Minimum anneal temperature for selective upper-tier processing

1. What I want to show

I build M further tiers above finished wiring. Each of them needs one anneal that drives a wanted thermally activated process to a required progress X. The same heat damages the wiring below. The wanted process has prefactor A₁ and activation energy E₁; the damage has A₂ and E₂, with E₂ < E₁. If the accumulated damage may not exceed Q, I claim that a common anneal temperature T is admissible exactly when

Λ > 1 and T ≥ T_min = (E₁ − E₂) / (k ln Λ), with Λ = Q A₁ / (M X A₂).   (1)

Here k is the Boltzmann constant, T is absolute temperature, and energies are per particle. X and Q are dimensionless exposures, defined in section 3; they are not the converted and damaged fractions themselves.

2. Premises

(a) Wanted process. Let f be the converted fraction in a new tier, with f = 0 before its anneal. It obeys df/dt = r₁(1 − f), with r₁ = A₁ exp(−E₁/kT). There is no reverse process.

(b) Damage. Let u be the intact fraction of the wiring, with u = 1 before the first of the M anneals. It obeys du/dt = −r₂u, with r₂ = A₂ exp(−E₂/kT). Damage does not heal.

(c) Isothermal anneals. The new tier and the wiring have the same temperature T, constant during the hold and equal in all M anneals. Heating and cooling take no time. The four rate parameters are constants, the same for every tier.

(d) Separate completion. Each tier must reach its progress X in its own anneal, before the next tier is added. Heat that it receives later does not count towards this requirement.

(e) Signs. A₁, A₂, X and Q are positive, E₁ > E₂ > 0, and M is a positive integer. I may choose the hold time freely; section 7 replaces this freedom by a shortest possible hold.

Premise (d) fixes the factor M. Without it, one anneal after the last tier could serve all tiers at once, and the wiring would pay for one exposure instead of M.

3. Fractions become additive exposures

I separate the variables in (a) and integrate from the start of the hold to time t:

∫₀^f df′/(1 − f′) = ∫₀^t r₁ dt′, hence −ln(1 − f) = r₁t.

The right side is the progress. A required converted fraction f* therefore means

X = −ln(1 − f*).   (2)

Since −ln(1 − f) increases with f, reaching at least f* is equivalent to r₁t ≥ X.

For the damage, (b) gives −ln u = ∫ r₂ dt. One hold of length t multiplies u by exp(−r₂t). Several holds multiply their factors, so their exponents add. I define the accumulated damage as

D = −ln u = Σ r₂t, summed over the M anneals.

If a damaged fraction q is allowed, the condition 1 − u ≤ q is equivalent to D ≤ Q with

Q = −ln(1 − q).   (3)

I count D = Q as allowed. If D had to stay strictly below Q, the sign ≥ in (1) would become >.

4. The least damage at a given temperature

At fixed T the progress condition reads t ≥ X/r₁. The damage r₂t of one anneal increases with t, so the shortest permitted hold does the least damage:

t = X/r₁ = (X/A₁) exp(E₁/kT).   (4)

I insert this into the damage of one anneal:

r₂t = X r₂/r₁ = X (A₂/A₁) exp[(E₁ − E₂)/kT].

All M anneals contribute the same amount, so the least accumulated damage is

D(T) = M X (A₂/A₁) exp[(E₁ − E₂)/kT].   (5)

Its logarithmic derivative is

d ln D/dT = −(E₁ − E₂)/(kT²),

which is negative because E₁ > E₂. A hotter anneal damages the wiring faster, but the hold shortens by a larger factor. This is why the damage budget sets a minimum temperature.

5. Solving for the temperature

A suitable hold exists at temperature T if and only if D(T) ≤ Q. I divide (5) by the positive factor M X A₂/A₁:

exp[(E₁ − E₂)/kT] ≤ Λ.   (6)

The exponent on the left is positive at every finite positive T, so the left side exceeds 1. Two cases follow.

Case Λ ≤ 1. Inequality (6) has no solution. In terms of damage, D(T) falls towards M X A₂/A₁ as T grows without bound, and it stays above that limit at every finite T. The budget Q is then no larger than the limit.

Case Λ > 1. The logarithm is increasing, so (6) is equivalent to

(E₁ − E₂)/kT ≤ ln Λ.

Both T and ln Λ are positive. Multiplying by T and dividing by k ln Λ keeps the direction of the inequality and gives T ≥ T_min. Every step can be reversed, so the condition is necessary and sufficient. This proves (1). At T = T_min, with the hold (4), the damage equals Q.

6. Temperature profiles that are not flat

I now drop the constant temperature in (c) and let each anneal follow its own profile T(t). New tier and wiring still share the temperature at each moment. Let T_p be the highest temperature reached in any of the M anneals. At each moment

r₂/r₁ = (A₂/A₁) exp[(E₁ − E₂)/kT(t)] ≥ (A₂/A₁) exp[(E₁ − E₂)/kT_p],

because T(t) ≤ T_p. I multiply by r₁, integrate over each anneal and add the M results. Each integral of r₁ is at least X, so

D ≥ M X (A₂/A₁) exp[(E₁ − E₂)/kT_p].

The right side is D(T_p) from (5). If D ≤ Q, then D(T_p) ≤ Q, and section 5 gives T_p ≥ T_min. Thus no choice of ramps, and no distribution of different temperatures among the tiers, can keep the budget if all temperatures stay below T_min.

For profiles this condition is necessary but not sufficient. If an anneal spends a finite time below T_p, the inequality for D is strict. A profile that peaks at T_min and has finite ramps therefore exceeds the budget.

7. A shortest possible hold

The hold at the minimum temperature follows from (4). Since exp[(E₁ − E₂)/kT_min] = Λ, raising both sides to the power E₁/(E₁ − E₂) gives

t* = (X/A₁) Λ^[E₁/(E₁ − E₂)].   (7)

Suppose that the equipment cannot hold for less than a time τ. The shortest permitted hold at temperature T is then the larger of τ and X/r₁. The least accumulated damage is the larger of M r₂τ and D(T). It stays within Q if and only if both do.

The second condition is T ≥ T_min. The first reads

exp(−E₂/kT) ≤ Q/(M A₂τ).

If M A₂τ ≤ Q, it holds at every T. If M A₂τ > Q, taking logarithms gives an upper limit:

T ≤ T_max = E₂ / [k ln(M A₂τ/Q)].   (8)

There is an admissible temperature if and only if T_min itself is admissible, because M r₂τ increases with T. At T_min the budget is Q = M r₂t*. The condition M r₂τ ≤ Q then becomes τ ≤ t*. The shortest possible hold must not exceed the hold (7).

8. An error in the temperature

Now let the set temperature be T, while the actual temperature of each anneal is constant but unknown between T − δ and T + δ, with 0 < δ < T. I fix the hold beforehand. To guarantee the progress, it must suffice at the cold end:

t = X/r₁(T − δ).

The largest damage occurs if all M anneals run at the hot end, since r₂ increases with temperature. The condition M r₂(T + δ) t ≤ Q becomes

E₁/(T − δ) − E₂/(T + δ) ≤ L, with L = k ln Λ.

For Λ > 1 I multiply by the positive product (T − δ)(T + δ) and collect terms:

L T² − (E₁ − E₂) T − [(E₁ + E₂)δ + Lδ²] ≥ 0.

The constant term is negative, so the quadratic has one positive root. At T = δ its value is −2E₁δ, which is negative, so this root lies above δ. The condition on the set temperature is

T ≥ T_set = {E₁ − E₂ + √[(E₁ − E₂)² + 4L((E₁ + E₂)δ + Lδ²)]} / (2L).   (9)

For δ → 0 this returns T_min. To first order in δ,

T_set = T_min + δ (E₁ + E₂)/(E₁ − E₂).   (10)

The factor multiplying δ exceeds 1 because E₂ > 0. The required margin is therefore larger than the temperature error itself: the cold end lengthens the hold, and the hot end speeds up the damage.

9. The number of tiers

For fixed T, I solve D(T) ≤ Q for M:

M ≤ [Q A₁/(X A₂)] exp[−(E₁ − E₂)/kT].   (11)

The largest permitted number of later tiers is the integer part of the right side. The exponential is below 1 at every finite temperature, so M must be smaller than Q A₁/(X A₂) whatever temperature I choose.

To compare two tier counts, I write (1) as 1/T_min = k ln Λ/(E₁ − E₂). Changing M to M′ multiplies Λ by M/M′, so

1/T_min(M′) = 1/T_min(M) − k ln(M′/M)/(E₁ − E₂),   (12)

provided that Λ remains above 1. Treating M as a continuous variable gives the slope

dT_min/dM = kT_min²/[M(E₁ − E₂)].

It is positive: each added tier raises the minimum temperature for the whole sequence.

10. Illustration: arsenic activation above tungsten wiring

I take a model stack with tungsten wiring at the bottom and M = 4 later tiers. The wanted process is the activation of arsenic in each new tier, and f is the active fraction of the arsenic that can be activated. The damage variable 1 − u is the fraction of wiring segments that fail a chosen resistance criterion. I require f* = 0.95 in every tier and allow q = 0.05 after all four anneals.

The rate parameters are assumed, not measured:

arsenic activation: A₁ = 10¹⁵ s⁻¹, E₁ = 3.6 eV
wiring damage: A₂ = 10⁶ s⁻¹, E₂ = 2.0 eV

The temperatures below therefore belong to this model and are not material limits of arsenic-doped layers or tungsten.

From (2) and (3), X = 2.996 and Q = 0.05129. These give

Λ = 4.28 × 10⁶, ln Λ = 15.27.

Λ exceeds 1, so a minimum temperature exists:

T_min = 1216 K.

At this temperature r₁ = 1.20 s⁻¹ and r₂ = 0.00514 s⁻¹. The hold is t* = 2.50 s per tier. One anneal contributes r₂t* = 0.01282 to D, and four contribute 0.05129, which is the budget Q.

I compare this with one colder and one hotter choice, each with the hold from (4):

T = 1100 K: hold 93.4 s, damaged fraction after four tiers 0.226
T = 1216 K: hold 2.50 s, damaged fraction 0.0500
T = 1300 K: hold 0.271 s, damaged fraction 0.0189

The colder choice breaks the limit on q and the hotter one keeps it, as (5) requires.

To see the effect of ramps, I let every anneal follow T = T_min(1 − b y²), where y runs from −1 to 1 in proportion to time and b = 0.2 is assumed. I choose the duration so that the progress is again X. The accumulated damage is then 1.32 times Q. The peak reaches T_min, yet the budget is exceeded, in agreement with section 6.

For flat anneals with an assumed shortest hold τ = 0.1 s, (8) gives T_max = 1463 K. Since τ is shorter than t*, the admissible window runs from 1216 K to 1463 K.

The damage done by the hold (4) falls as T rises, whereas the damage done by the shortest possible hold τ grows. The plot shows both, accumulated over M = 4 flat anneals, with X = 2.996, τ = 0.1 s and the rate parameters above held fixed. The falling curve meets the budget Q at T_min and the rising one at T_max; only between these temperatures do both lie below Q.

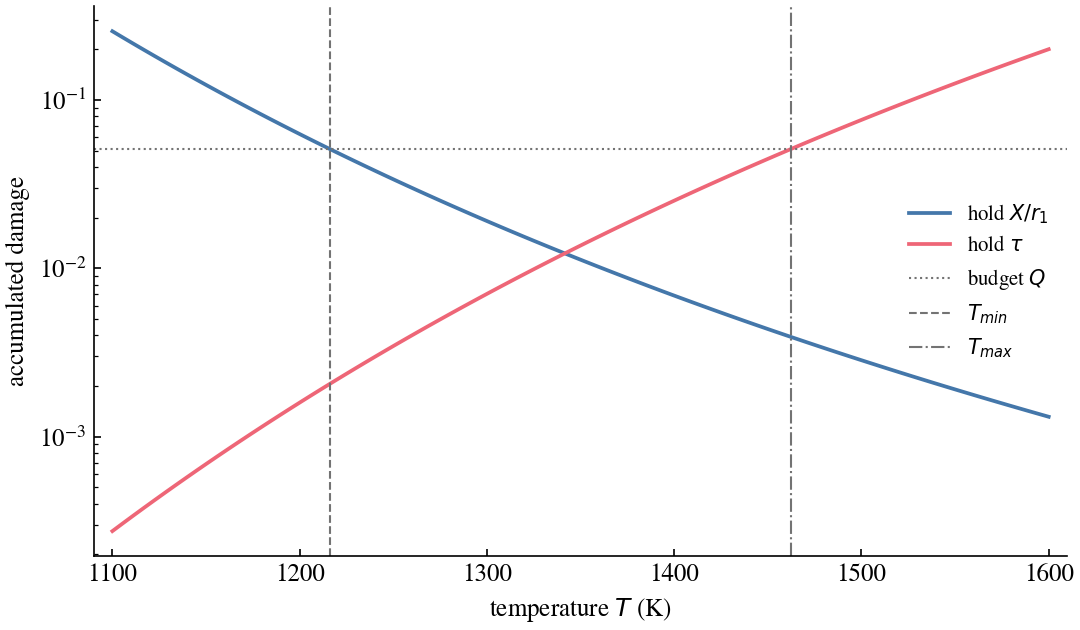

With an assumed temperature error δ = 10 K, (9) raises the minimum set temperature to T_set = 1250 K. That is 34.1 K above T_min; the first-order formula (10) gives 35 K. The corresponding hold, sized for the cold end, is 1.28 s and remains longer than τ.

A fifth later tier, without temperature error, would raise the minimum from 1216 K to 1234 K by (12). At 1300 K, (11) permits 10 later tiers in this model. For the four tiers of the illustration, with flat anneals and no temperature error, the result is T ≥ 1216 K.